# Raman selection rules for backscattering from a (001) surface

For a diamond or zincblende crystal, normal-incidence backscattering from (001) detects the optical phonon polarised along the surface normal. With the incident polarisation at angle $t$ from [100], the parallel and crossed intensities are

$$I_\parallel = C|d|^2\sin^2 2t,\qquad I_\perp = C|d|^2\cos^2 2t .$$

This page derives both statements and uses them to find the azimuthal offset of a SiGe buffer.

## Premises and conventions

1. The axes $x,y,z$ lie along [100], [010], [001], and $z$ is the outward surface normal.
2. Light arrives along $-z$ and is collected along $+z$. Both beams are linearly polarised.
3. The crystal is cubic and laterally uniform, so its linear optical response is isotropic.
4. The vector $\mathbf u$ is the relative displacement of the two face-centred cubic sublattices in a long-wave optical phonon. The Raman response is taken to first order in $\mathbf u$ and to zeroth order in the phonon wavevector $\mathbf q$.
5. Angles are measured in the surface plane from [100] towards [010]. The incident polarisation has angle $t$ and the analyser has angle $s$. Both angles use the same crystal axes, although the beams travel in opposite directions.

By premise 4, the polarisation oscillating at the phonon-shifted frequency is proportional to

$$\sum_k u_k\,R_k\,\mathbf e_i ,$$

where $\mathbf e_i$ is the incident polarisation and $R_k$ is the Raman tensor for displacement along axis $k$. Its elements are written $R_{k,ij}$. An analyser along $\mathbf e_s$ selects the amplitude

$$A=\sum_k u_k\,\mathbf e_s^{\mathsf T}R_k\,\mathbf e_i ,$$

and the intensity is proportional to the average of $|A|^2$.

## Step 1: symmetry fixes the Raman tensors

The point group $T_d$ about an atomic site maps each sublattice onto itself. Under its operations $\mathbf u$ therefore transforms as an ordinary polar vector. Since the crystal is unchanged by each operation $S$, the tensor must satisfy

$$R_{k,ij}=\sum_{a,b,c}S_{ka}S_{ib}S_{jc}R_{a,bc}.$$

**Twofold rotations.** Let $n_x,n_y,n_z$ count how often each axis occurs among the three indices $k,i,j$. Then $n_x+n_y+n_z=3$.

- The rotation about $z$ reverses $x$ and $y$. It multiplies an element by $(-1)^{n_x+n_y}$, so a nonzero element needs $n_x+n_y$ even, and hence $n_z$ odd.
- The rotation about $x$ likewise needs $n_y+n_z$ even, and hence $n_x$ odd.
- The remaining count $n_y=3-n_x-n_z$ is then odd too.

Three odd counts with sum 3 are all equal to 1. Each nonzero element thus contains $x$, $y$ and $z$ once.

**Threefold rotation about [111].** The cyclic exchange $x\to y\to z\to x$ gives

$$R_{x,yz}=R_{y,zx}=R_{z,xy},\qquad R_{x,zy}=R_{y,xz}=R_{z,yx}.$$

**Mirror exchanging $x$ and $y$.** This operation leaves $z$ fixed and gives $R_{z,xy}=R_{z,yx}$. All six elements are therefore equal. Calling their common value $d$,

$$R_x=\begin{pmatrix}0&0&0\\0&0&d\\0&d&0\end{pmatrix},\quad
R_y=\begin{pmatrix}0&0&d\\0&0&0\\d&0&0\end{pmatrix},\quad
R_z=\begin{pmatrix}0&d&0\\d&0&0\\0&0&0\end{pmatrix}.$$

**Diamond.** The diamond structure also has inversion about a bond centre. Inversion reverses each atomic displacement and exchanges the sublattices. The two sign changes cancel in $\mathbf u$. A second-rank tensor is also even under inversion, so the three matrices stay as they are.

**Zincblende.** Here $\mathbf u$ can carry a macroscopic electric field $\mathbf E$, which adds a term linear in $\mathbf E$ to the Raman response. Because $\mathbf E$ is a polar vector, the tensor of this term obeys the same invariance condition and has the same pattern of elements. For $\mathbf q$ along $z$, a longitudinal displacement has its field along $z$. The added term then changes the value of $d$ in $R_z$ and leaves its form intact. Below, $d$ denotes this total value for the $z$-polarised phonon.

## Step 2: the geometry selects the longitudinal phonon

Lateral uniformity conserves the in-plane wavevector. Both light wavevectors lie along the normal, so $\mathbf q$ does too. A displacement along $z$ is then longitudinal (LO), and displacements along $x$ and $y$ are transverse (TO).

Light travelling along the normal of an optically isotropic crystal has its polarisation in the surface plane. Transmission through the surface at normal incidence preserves that polarisation. Hence

$$\mathbf e_i=\begin{pmatrix}\cos t\\ \sin t\\0\end{pmatrix},\qquad
\mathbf e_s=\begin{pmatrix}\cos s\\ \sin s\\0\end{pmatrix}.$$

Every nonzero element of $R_x$ and $R_y$ has one light index equal to $z$. It is multiplied by a $z$ component of $\mathbf e_i$ or $\mathbf e_s$, and both components are zero:

$$\mathbf e_s^{\mathsf T}R_x\mathbf e_i=\mathbf e_s^{\mathsf T}R_y\mathbf e_i=0.$$

The same zeros remove any field term from transverse phonons, because their fields lie in the surface plane. The TO phonons are therefore forbidden under the stated premises, and the $z$-polarised phonon remains.

In diamond, $\mathbf u$ is even under inversion and $\mathbf E$ is odd, so $\mathbf u$ produces no field in linear order. The long-wave LO and TO frequencies then coincide. The selection rule still identifies which displacement scatters the light.

## Step 3: the polarisation dependence

For the surviving phonon,

$$\mathbf e_s^{\mathsf T}R_z\mathbf e_i
=d(\cos s\sin t+\sin s\cos t)
=d\sin(s+t).$$

Let $C$ collect the incident intensity, the mean square of $u_z$ and the optical factors. Optical isotropy makes $C$ independent of $s$ and $t$, so

$$I(s,t)=C|d|^2\sin^2(s+t).$$

The two standard settings follow by substitution:

- **Parallel**, $s=t$: $\;I_\parallel=C|d|^2\sin^2 2t$.
- **Crossed**, $s=t+\pi/2$: $\;I_\perp=C|d|^2\cos^2 2t$.

| Incident polarisation | $t$ | $I_\parallel/(C\lvert d\rvert^2)$ | $I_\perp/(C\lvert d\rvert^2)$ |
|---|---:|---:|---:|
| along [100] | $0$ | 0 | 1 |
| along [110] | $\pi/4$ | 1 | 0 |
| along [010] | $\pi/2$ | 0 | 1 |

Two consequences are useful for alignment. First,

$$I_\parallel+I_\perp=C|d|^2,$$

so the sum does not depend on the sample azimuth. Second, turning polariser and analyser together by $\delta$ changes $s+t$ by $2\delta$. Each intensity therefore repeats after a joint turn of $\pi/2$.

## Illustration: azimuth of a relaxed SiGe buffer

Consider a model relaxed SiGe (001) buffer. Its Si-Si mode is assumed to follow the Raman tensor of the average diamond structure. Relaxed means that this average structure is cubic.

The incident polarisation is meant to lie along [110], but the sample is mounted with an unknown offset. Write $t=\pi/4+\varepsilon$ with $|\varepsilon|<\pi/4$. The intensities become

$$I_\parallel=C|d|^2\cos^2 2\varepsilon,\qquad
I_\perp=C|d|^2\sin^2 2\varepsilon,$$

and their ratio gives

$$\varepsilon=\pm\frac12\arctan\sqrt{\frac{I_\perp}{I_\parallel}} .$$

The factor $C|d|^2$ has dropped out, so neither the Raman strength nor the alloy composition is needed.

The model readings are 9200 counts in parallel and 800 counts in crossed polarisation. They are background-subtracted areas of the buffer's Si-Si peak, corrected for polarisation-dependent throughput and taken with equal exposure. They give

$$|\varepsilon|=8.21^\circ,\qquad C|d|^2\to N_0=10000\ \text{counts}.$$

The sign requires a third reading. Turn polariser and analyser together by $\delta=+5^\circ$, from [100] towards [010], and record the parallel signal again. The prediction is

$$N_\parallel(\delta)=N_0\cos^2\!\big[2(\varepsilon+\delta)\big].$$

| Sign of $\varepsilon$ | Predicted parallel counts | Distance from the reading |
|---|---:|---:|
| negative | 9875 | 25 |
| positive | 8019 | 1881 |

The third model reading is 9900 counts, which lies closer to the prediction for negative $\varepsilon$. The original polarisation was therefore at $t=36.8^\circ$ from [100].

The parallel counts $N_\parallel(\delta)$ are plotted against the joint turn $\delta$ for both signs of $\varepsilon$, with $|\varepsilon|=8.21^\circ$ and $N_0=10000$ counts held fixed. The two curves cross at $\delta=0$, so the first parallel reading cannot tell the signs apart. At $\delta=5^\circ$ they are well separated, and the third reading lies close to the curve for negative $\varepsilon$.

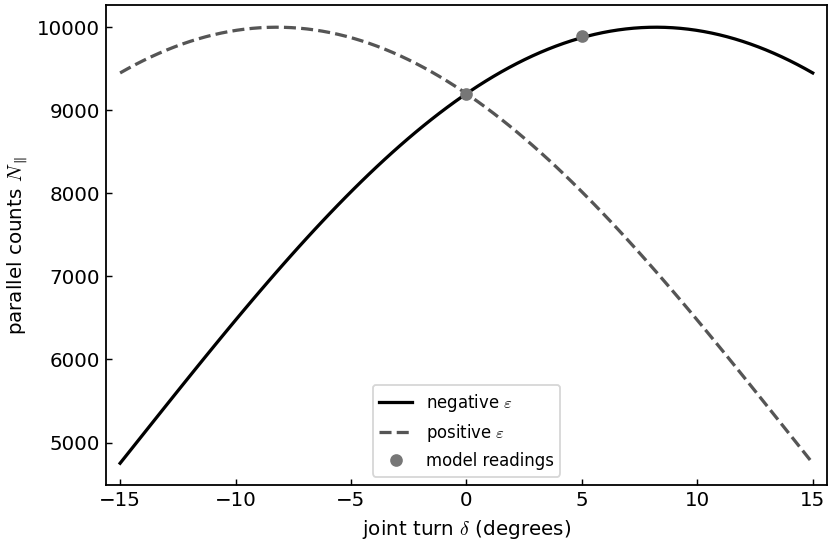

After the turn already made, a further joint turn of $3.21^\circ$ in the same sense brings the incident polarisation onto [110]. There the model gives $N_0$ counts in parallel polarisation and zero in crossed polarisation.